Dear colleague,

A shift of the time by an imaginary amount, $t\to t-ia$, gives a positive-energy wave packet of the free Klein--Gordon equation in closed form. I will derive it for you twice, first by summing plane waves and then by solving the wave equation in position space, and evaluate it for a strongly localised case.

\subsection*{Conventions and the claim}

I set $\hbar=c=1$ and take a mass $m>0$, so that $1/m$ is the reduced Compton wavelength. The complex field $\phi$ obeys
\begin{equation}\label{kg}
(\partial_t^2-\nabla^2+m^2)\,\phi=0
\end{equation}
in unbounded flat space. Positive energy means that its time dependence is built from factors $e^{-i\omega t}$ with $\omega>0$. For a solution that decays exponentially at spatial infinity, the charge
\begin{equation}\label{charge}
Q=\int d^3r\,\rho,\qquad \rho=i(\phi^*\partial_t\phi-\phi\,\partial_t\phi^*),
\end{equation}
and the energy
\begin{equation}\label{energy}
H=\int d^3r\,\left(|\partial_t\phi|^2+|\nabla\phi|^2+m^2|\phi|^2\right)
\end{equation}
are conserved. I define the mean energy as the energy per unit charge, $\langle E\rangle=H/Q$.

Choose a length $a>0$, write $r=|\mathbf r|$, and put
\begin{equation}\label{sdef}
\tau=a+it,\qquad s^2=r^2+\tau^2=r^2-(t-ia)^2 ,
\end{equation}
where $s$ and all other fractional powers take their principal values. My claim is that
\begin{equation}\label{packet}
\phi(\mathbf r,t)=\frac{m\,K_1(ms)}{4\pi^2 s}
\end{equation}
is a positive-energy solution, regular at every real $\mathbf r$ and $t$, with
\begin{equation}\label{mean}
\langle E\rangle=m\,\frac{K_2(z)}{K_1(z)},\qquad z=2am .
\end{equation}
Here $K_\nu$ is the modified Bessel function of the second kind. The claim includes two limits, in which $\simeq$ means that the ratio of the two sides tends to one. For $am\to\infty$ at fixed $t/a$ and fixed $\xi=r\sqrt{m/a}$,
\begin{equation}\label{gauss}
\phi\simeq\frac{e^{-m\tau}}{2m}\,\psi,\qquad
\psi=\left(\frac{m}{2\pi\tau}\right)^{3/2}\exp\left(-\frac{mr^2}{2\tau}\right).
\end{equation}
For $am\to0$ at fixed $t/a$ and $r/a$,
\begin{equation}\label{light}
\phi\simeq\frac{1}{4\pi^2s^2}.
\end{equation}

Both derivations draw on standard properties of $K_\nu$. For $\mathrm{Re}\,x>0$ it is analytic and has the representation
\begin{equation}\label{krep}
K_\nu(x)=\int_0^\infty du\,e^{-x\cosh u}\cosh\nu u .
\end{equation}
It obeys the recurrences
\begin{equation}\label{krec}
K_{\nu+1}-K_{\nu-1}=\frac{2\nu}{x}K_\nu,\qquad
\frac{d}{dx}\frac{K_\nu}{x^{\nu}}=-\frac{K_{\nu+1}}{x^{\nu}} .
\end{equation}
For $x\to0$ one has $K_1\simeq1/x$ and $K_2\simeq2/x^2$, while for large $|x|$ in the right half-plane
\begin{equation}\label{kasy}
K_\nu(x)=\sqrt{\frac{\pi}{2x}}\;e^{-x}\left[1+\frac{4\nu^2-1}{8x}+O(x^{-2})\right].
\end{equation}

The regularity of (\ref{packet}) follows from the position of $s$ in the complex plane. Let $\tau$ be any number with $\mathrm{Re}\,\tau>0$. If $\tau$ is real, $s^2$ is positive; if it is not, $\mathrm{Im}\,s^2=2\,\mathrm{Re}\,\tau\,\mathrm{Im}\,\tau$ differs from zero. Thus $s^2$ avoids zero and the negative real axis, and $s$ is analytic in $\tau$ and in $r^2$. The triangle inequality $|s^2|+r^2\ge|\tau^2|$ gives in addition
\begin{equation}\label{res}
2(\mathrm{Re}\,s)^2=|s^2|+r^2+\mathrm{Re}\,\tau^2\ge|\tau^2|+\mathrm{Re}\,\tau^2=2(\mathrm{Re}\,\tau)^2 .
\end{equation}
For real times, therefore, $|s|\ge\mathrm{Re}\,s\ge a$. By (\ref{krep}), $|K_1(x)|\le K_1(\mathrm{Re}\,x)$ and $K_1$ decreases along the positive axis, so
\begin{equation}
|\phi(\mathbf r,t)|\le\frac{mK_1(am)}{4\pi^2a}=\phi(\mathbf 0,0).
\end{equation}
The function (\ref{packet}) is smooth and bounded everywhere, the light cone $r=|t|$ included.

\subsection*{First route: a sum of plane waves}

Give the plane wave of momentum $\mathbf p$ and energy $E=\sqrt{p^2+m^2}$ the amplitude $e^{-aE}$, and sum with the Lorentz-invariant measure:
\begin{equation}\label{modes}
\phi=\int\frac{d^3p}{(2\pi)^3\,2E}\;e^{-aE}\,e^{i\mathbf p\cdot\mathbf r-iEt}
=\int\frac{d^3p}{(2\pi)^3\,2E}\;e^{i\mathbf p\cdot\mathbf r-E\tau}.
\end{equation}
You can see the time shift here, since $e^{-aE}e^{-iEt}=e^{-iE(t-ia)}$. For $\mathrm{Re}\,\tau>0$ the exponential damping dominates every power of $p$, so I may differentiate under the integral sign as often as I wish. The integral is therefore analytic in $\tau$ in that half-plane. It solves (\ref{kg}) because each plane wave does, and it has positive energy by construction.

The average of $e^{i\mathbf p\cdot\mathbf r}$ over directions is $\sin(pr)/(pr)$, which leaves
\begin{equation}\label{radial}
\phi=\frac{1}{4\pi^2r}\int_0^\infty\frac{p\,dp}{E}\,\sin(pr)\,e^{-E\tau}
=-\frac{1}{4\pi^2r}\,\frac{\partial J}{\partial r},
\end{equation}
with $J=\int_0^\infty dp\,\cos(pr)\,e^{-E\tau}/E$. I extend this even integrand to negative $p$ and introduce the rapidity $u$ by $p=m\sinh u$, $E=m\cosh u$. Since $dp/E=du$,
\begin{equation}
J=\frac12\int_{-\infty}^{\infty}du\,\exp\left[-m(\tau\cosh u-ir\sinh u)\right].
\end{equation}

Take $\tau$ real and positive for the moment. Then $\tau=s\cos\theta$ and $r=s\sin\theta$ with $0\le\theta<\pi/2$, and the addition theorem gives
\begin{equation}
\tau\cosh u-ir\sinh u=s\cosh(u-i\theta).
\end{equation}
So $2J$ is the integral of the entire function $e^{-ms\cosh\zeta}$ along the line $\mathrm{Im}\,\zeta=-\theta$. I move this line to the real axis by Cauchy's theorem. On the connecting segments at $\mathrm{Re}\,\zeta=\pm U$ the modulus of the integrand is at most $\exp(-ms\cosh U\cos\theta)$, so they contribute nothing as $U\to\infty$. By (\ref{krep}) the result is $J=K_0(ms)$. With $K_0'=-K_1$ and $\partial s/\partial r=r/s$, equation (\ref{radial}) becomes
\begin{equation}
\phi=-\frac{1}{4\pi^2r}\,\frac{\partial}{\partial r}K_0(ms)=\frac{mK_1(ms)}{4\pi^2s}.
\end{equation}
The integral (\ref{modes}) and this closed form are both analytic for $\mathrm{Re}\,\tau>0$, and they agree on the positive real axis. By the identity theorem they agree in the whole half-plane, and in particular at $\tau=a+it$. This proves (\ref{packet}), with $r=0$ included by continuity.

For the mean energy I use Plancherel's theorem. The spatial Fourier transform of $\phi$ is $e^{-E\tau}/(2E)$, with squared modulus $e^{-2aE}/(4E^2)$ at every time. The charge (\ref{charge}) weights this with $2E$, and the energy (\ref{energy}) weights it with $E^2+p^2+m^2=2E^2$. Hence
\begin{equation}\label{qhp}
Q=\int\frac{d^3p}{(2\pi)^3\,2E}\,e^{-2aE},\qquad
H=\int\frac{d^3p}{(2\pi)^3\,2E}\,E\,e^{-2aE}.
\end{equation}
After the angular integration the measure is $m^2\sinh^2u\,du/(4\pi^2)$ with $u\ge0$, and the exponential is $e^{-z\cosh u}$. The identities $\sinh^2u=(\cosh2u-1)/2$ and $\sinh^2u\cosh u=(\cosh3u-\cosh u)/4$ reduce both integrals to (\ref{krep}), and the first recurrence in (\ref{krec}) gives
\begin{equation}\label{qone}
Q=\frac{m^2}{4\pi^2}\,\frac{K_2(z)-K_0(z)}{2}=\frac{mK_1(z)}{8\pi^2a},
\end{equation}
\begin{equation}
H=\frac{m^3}{4\pi^2}\,\frac{K_3(z)-K_1(z)}{4}=\frac{m^2K_2(z)}{8\pi^2a}.
\end{equation}
Their ratio is (\ref{mean}).

The limits can be taken inside the momentum integral. For large $am$, put $\mathbf p=\mathbf q\sqrt{m/a}$, so that $pr=q\xi$ and
\begin{equation}
(E-m)\,\tau=\frac{\tau}{a}\;\frac{q^2}{1+\sqrt{1+q^2/(am)}} .
\end{equation}
At fixed $q$ and $t/a$ this tends to $\tau q^2/(2a)=\tau p^2/(2m)$, while $m/E$ tends to one. For $am\ge1$ the modulus of $(m/E)\,e^{-(E-m)\tau}$ is bounded by the integrable function $\exp[-q^2/(1+\sqrt{1+q^2})]$. Dominated convergence then gives
\begin{equation}
\phi\simeq\frac{e^{-m\tau}}{2m}\int\frac{d^3p}{(2\pi)^3}\exp\left(i\mathbf p\cdot\mathbf r-\frac{\tau p^2}{2m}\right),
\end{equation}
and the three Cartesian Gaussian integrals produce the function $\psi$ of (\ref{gauss}).

For small $am$, hold $a$, $r$ and $t$ fixed and let $m\to0$ in (\ref{radial}). The integrand is bounded by $pr\,e^{-ap}$ and $E$ tends to $p$, so
\begin{equation}
\phi\simeq\frac{1}{4\pi^2r}\int_0^\infty dp\,\sin(pr)\,e^{-p\tau}=\frac{1}{4\pi^2(r^2+\tau^2)},
\end{equation}
which is (\ref{light}).

\subsection*{Second route: a radial equation and an image point}

I now start again from (\ref{kg}) and make no expansion in momenta. Since $\partial_t=i\partial_\tau$, the equation reads
\begin{equation}\label{euclid}
(\partial_\tau^2+\nabla^2-m^2)\,\phi=0 .
\end{equation}
For real $\tau$ it is invariant under rotations of the four-dimensional Euclidean space with coordinates $(\mathbf r,\tau)$, in which $s$ is the distance from the origin. I look for a solution $\phi=f(s)$ that shares this symmetry, with $f$ analytic for $\mathrm{Re}\,s>0$. From $\partial_\tau s=\tau/s$ and $\nabla s=\mathbf r/s$, which hold for complex $\tau$ as well, the chain rule gives
\begin{equation}\label{ode}
f''+\frac{3}{s}\,f'-m^2f=0 .
\end{equation}
The substitution $f=g(x)/s$ with $x=ms$ turns this into the modified Bessel equation of order one,
\begin{equation}
x^2g''+xg'-(x^2+1)\,g=0 ,
\end{equation}
so that $f=[AK_1(ms)+BI_1(ms)]/s$ with constants $A$ and $B$.

At any fixed time, $s=r+O(1/r)$ for large $r$. The function $I_1$ grows exponentially there, and I require decay, so $B=0$. To fix $A$, I ask that the flux of minus the four-dimensional gradient of $f$ through a small sphere about the origin be one. That sphere has area $2\pi^2s^3$, and (\ref{krec}) gives $f'=-AmK_2(ms)/s$. The condition is therefore
\begin{equation}\label{flux}
1=\lim_{s\to0}\left(-2\pi^2s^3f'\right)=\frac{4\pi^2A}{m}.
\end{equation}
Thus $A=m/(4\pi^2)$, and $f(s)$ is the function (\ref{packet}). By (\ref{res}) the singular point $s=0$ is not reached on the line $\tau=a+it$, so $f$ solves the source-free equation (\ref{kg}) at all real times.

On this route I have to prove that the energy is positive. At fixed $\mathbf r$, consider the frequency spectrum
\begin{equation}
\hat\phi(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,\phi(\mathbf r,t).
\end{equation}
The lower half of the complex $t$ plane is the region $\mathrm{Re}\,\tau\ge a$, where $\phi$ is analytic. For large $|\tau|$ in this region $s=\tau+O(1/|\tau|)$, and $e^{i\omega t}=e^{\omega(\tau-a)}$. By (\ref{kasy}) the integrand is then bounded by a constant times $|\tau|^{-3/2}e^{(\omega-m)\mathrm{Re}\,\tau}$. For $\omega\le m$ the integral over a large semicircle in the lower half-plane consequently tends to zero. The closed contour encloses no singularity, so $\hat\phi(\omega)=0$ for $\omega\le m$. The solution is built from factors $e^{-i\omega t}$ with $\omega>m$.

Since $Q$ and $H$ are conserved, I may compute them at $t=0$. There the field is the real function $F=f(\sqrt{r^2+a^2})$, and $\partial_t\phi=i\,\partial_aF$, so
\begin{equation}\label{qpos}
Q=-2\int d^3r\,F\,\partial_aF .
\end{equation}
This integral is a flux through the plane $\tau=a$ of the Euclidean space. To see it, place a second copy of the solution at the mirror image of the origin in that plane, and define for real $\tau$
\begin{equation}
G_1=f\left(\sqrt{r^2+\tau^2}\right),\qquad
G_2=f\left(\sqrt{r^2+(\tau-2a)^2}\right).
\end{equation}
With $D$ the four-dimensional gradient, form the vector field $j=G_1\,DG_2-G_2\,DG_1$. Both functions obey (\ref{euclid}) away from their centres, so the divergence of $j$ is $m^2G_1G_2-m^2G_2G_1=0$ there.

Apply Gauss's theorem to the half-space $\tau<a$ with a small ball about the origin removed. The centre of $G_2$ lies outside this region, and the surface at infinity contributes nothing because both functions decay exponentially. The flux through the plane therefore equals the flux out of the small ball. On the plane, $G_1=G_2=F$ and $\partial_\tau G_1=-\partial_\tau G_2=\partial_aF$, so the flux is the integral (\ref{qpos}). On the small sphere, the term $G_1\,DG_2$ is of order $s^{-2}$ and the area is of order $s^3$, so its flux vanishes with the radius. By (\ref{flux}), the flux of $-G_2\,DG_1$ tends to the value of $G_2$ at the origin. Hence
\begin{equation}\label{qtwo}
Q=f(2a)=\frac{mK_1(2am)}{8\pi^2a}.
\end{equation}

In the energy (\ref{energy}) I integrate the gradient term by parts and use (\ref{euclid}) in the form $(m^2-\nabla^2)F=\partial_a^2F$. This gives
\begin{equation}
H=\int d^3r\left[(\partial_aF)^2+F\,\partial_a^2F\right]
=\frac{d}{da}\int d^3r\,F\,\partial_aF=-\frac12\,\frac{dQ}{da}.
\end{equation}
With (\ref{qtwo}) it follows that $H=-f'(2a)=m^2K_2(2am)/(8\pi^2a)$, and $H/Q$ is again (\ref{mean}).

The limits now come from the Bessel function itself. For $am\to\infty$ at fixed $\xi$ and $t/a$, the ratio $r^2/\tau^2$ is of order $1/(am)$. Expanding the square root gives $s/\tau\to1$ and
\begin{equation}
ms=m\tau+\frac{mr^2}{2\tau}+O\left(\frac{1}{am}\right).
\end{equation}
Because $|ms|\ge am$, the asymptotic form (\ref{kasy}) applies, and
\begin{equation}
\phi\simeq\frac{\sqrt m}{2\,(2\pi\tau)^{3/2}}\exp\left(-m\tau-\frac{mr^2}{2\tau}\right),
\end{equation}
which is (\ref{gauss}). For $am\to0$ at fixed $r/a$ and $t/a$, the argument $ms$ tends to zero, and $K_1(ms)\simeq1/(ms)$ gives (\ref{light}).

\subsection*{The Gaussian and the shell}

To show you the shapes, I use the fraction of the charge per unit radius, $P=4\pi r^2\rho/Q$. From $\rho=-2\,\mathrm{Re}(\phi^*\partial_\tau\phi)$ and $\partial_\tau\phi=-m^2\tau K_2(ms)/(4\pi^2s^2)$,
\begin{equation}\label{profile}
P(r,t)=\frac{4am^2r^2}{\pi K_1(z)}\;\mathrm{Re}\,\frac{\tau\,K_2(ms)\,K_1(ms^*)}{s^2s^*}.
\end{equation}

In the limit of large $am$, both $\tau/s$ and $K_2/K_1$ tend to one, so $P$ becomes proportional to $r^2|\psi|^2$. Direct differentiation shows that $\psi$ obeys the free Schr\"odinger equation $i\partial_t\psi=-\nabla^2\psi/(2m)$. Its squared modulus is proportional to $\exp[-amr^2/(a^2+t^2)]$, a spreading Gaussian whose variance along each axis is
\begin{equation}
\sigma^2(t)=\frac{a^2+t^2}{2am}.
\end{equation}
By (\ref{kasy}) the mean energy is $m+3/(4a)$, up to terms of order $1/(a^2m)$.

In the limit of small $am$, the small-argument forms of $K_1$ and $K_2$ give $\langle E\rangle\simeq1/a$. With $\mathrm{Re}(\tau s^{*2})=a(r^2+t^2+a^2)$ and $|s|^4=[(r-t)^2+a^2][(r+t)^2+a^2]$, they turn (\ref{profile}) into
\begin{equation}
P_0(r,t)=\frac{16\,a^3r^2\,(r^2+t^2+a^2)}{\pi\,[(r-t)^2+a^2]^2\,[(r+t)^2+a^2]^2}.
\end{equation}
At $t=0$ this is $16a^3r^2/[\pi(r^2+a^2)^3]$, which puts half of the charge inside $r=a$. If you next let $t/a\to\infty$ at fixed $y=r-t$, you find
\begin{equation}\label{shell}
P_0\to\frac{2a^3}{\pi\,(y^2+a^2)^2}.
\end{equation}
This profile integrates to one and has root-mean-square width $a$ about $y=0$. It describes a shell of constant thickness that carries the whole charge outward at the speed of light.

At finite mass, (\ref{qhp}) and (\ref{qone}) distribute the charge over the energies $E\ge m$ with the normalised weight $2ap\,e^{-2aE}/[mK_1(z)]$. Averaging the group speed $v=p/E$ with this weight requires the integral of $(E-m^2/E)\,e^{-2aE}$, and the result is
\begin{equation}\label{speed}
\langle v\rangle=\frac{(1+z)\,e^{-z}-z^2\,\Gamma(0,z)}{z\,K_1(z)},\qquad
\Gamma(0,z)=\int_z^\infty\frac{e^{-x}}{x}\,dx .
\end{equation}
It tends to one as $z\to0$. Differentiating (\ref{qhp}) twice with respect to $a$ gives $\langle E^2\rangle=f''(2a)/f(2a)$, so the radial equation (\ref{ode}) supplies the second moment,
\begin{equation}\label{second}
\langle E^2\rangle=m^2+\frac{3\langle E\rangle}{2a}.
\end{equation}

\subsection*{A strongly localised packet}

Take $am=0.05$, so that $a$ is that fraction of the reduced Compton wavelength. Integration of (\ref{profile}) at $t=0$ places a fraction 0.504 of the charge inside $r=a$. Equation (\ref{mean}) gives $\langle E\rangle=20.25\,m$, or $1.012/a$, and (\ref{second}) gives a standard deviation of $14.1\,m$. The mean speed (\ref{speed}) is 0.9916 of the speed of light.

The form (\ref{light}) rests on $m|s|$ being small. On the cone $r=t$ this parameter is $am\,(1+4t^2/a^2)^{1/4}$, which grows with time and reaches one at $t=200\,a$. The table gives $aP$ from (\ref{profile}) on the cone and at a distance $2a$ on either side of it, with the limiting shell (\ref{shell}) in the last row.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/a$ & $m|s|$ at $r=t$ & $aP(t-2a,t)$ & $aP(t,t)$ & $aP(t+2a,t)$\\
\hline
10 & 0.224 & 0.0261 & 0.6334 & 0.0260\\
100 & 0.707 & 0.0635 & 0.5445 & 0.0106\\
1000 & 2.24 & 0.1357 & 0.1919 & 0.0004\\
\hline
limiting shell & 0 & 0.0255 & 0.6366 & 0.0255\\
\hline
\end{tabular}
\end{center}

At the first of these times the value on the cone lies within one per cent of that of the limiting shell. At the two later times it has fallen, and the value behind the cone exceeds the value ahead of it.

The scaled charge fraction per unit radius, $aP$ from (\ref{profile}), is plotted against $(r-t)/a$ for $am=0.05$ at the three times of the table, together with the limiting shell (\ref{shell}). At $t=10\,a$ you can hardly tell the profile from that shell. By $t=1000\,a$ the peak has dropped and lies behind the cone, and a long tail of charge trails it.

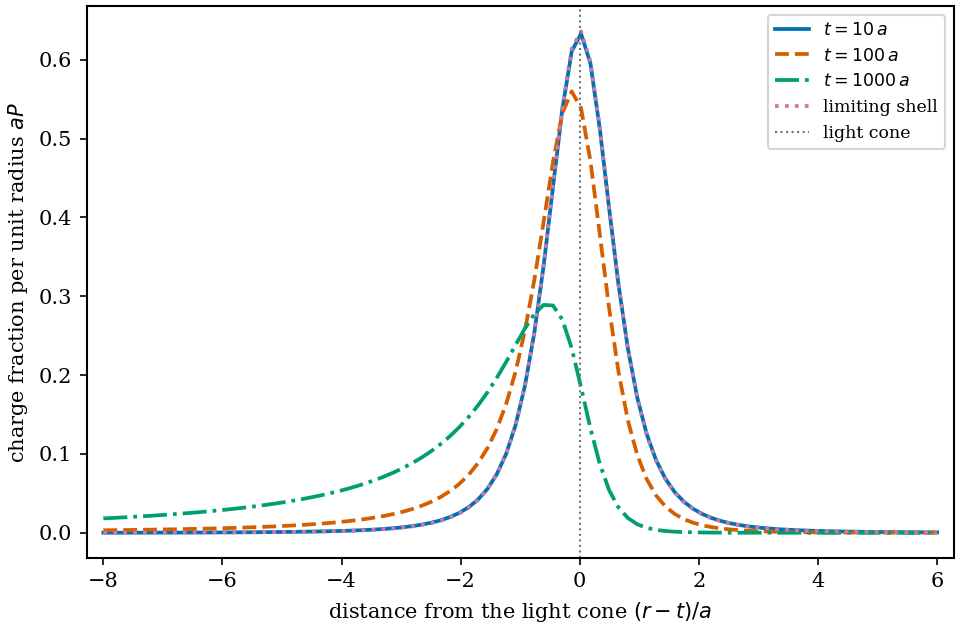

\subsection*{What each route assumes}

Both routes assume the free equation (\ref{kg}) in unbounded flat space, $m>0$, $a>0$, and the definition $\langle E\rangle=H/Q$. Under these premises (\ref{packet}) and (\ref{mean}) hold for every value of $am$. At $a=0$ the quantity $s$ vanishes on the light cone and (\ref{packet}) diverges there. The forms (\ref{gauss}) and (\ref{light}) are limits at the fixed scaled variables stated with them, and the shell (\ref{shell}) takes $am\to0$ before $t/a\to\infty$.

The first route assumes the spectrum: positive frequencies, with amplitude $e^{-aE}$ relative to the measure $d^3p/[(2\pi)^3\,2E]$. The measure is part of this premise. If you omit its factor $1/(2E)$, you obtain $-2\partial_\tau\phi=m^2\tau K_2(ms)/(2\pi^2s^2)$, which is a different packet. The tools are Cauchy's theorem, the identity theorem, Plancherel's theorem and dominated convergence, and the damping by $e^{-aE}$ secures their conditions. That the field is an analytic function of the single variable $s$ for $\mathrm{Re}\,s>0$ is a conclusion of this route.

The second route assumes this analytic dependence on $s$, together with decay at spatial infinity and the unit flux (\ref{flux}). The flux condition fixes an overall factor, which cancels from $H/Q$. The tools are the general solution of Bessel's equation with its limiting forms, Cauchy's theorem in the time variable, Gauss's theorem, and the conservation of $Q$ and $H$. Positive energy is a conclusion of this route, and no momentum amplitude enters it. Since both routes end in the same function and a Fourier transform is unique, the decaying solution that is an analytic function of $s$ alone is, up to a constant factor, the packet with amplitude $e^{-aE}$.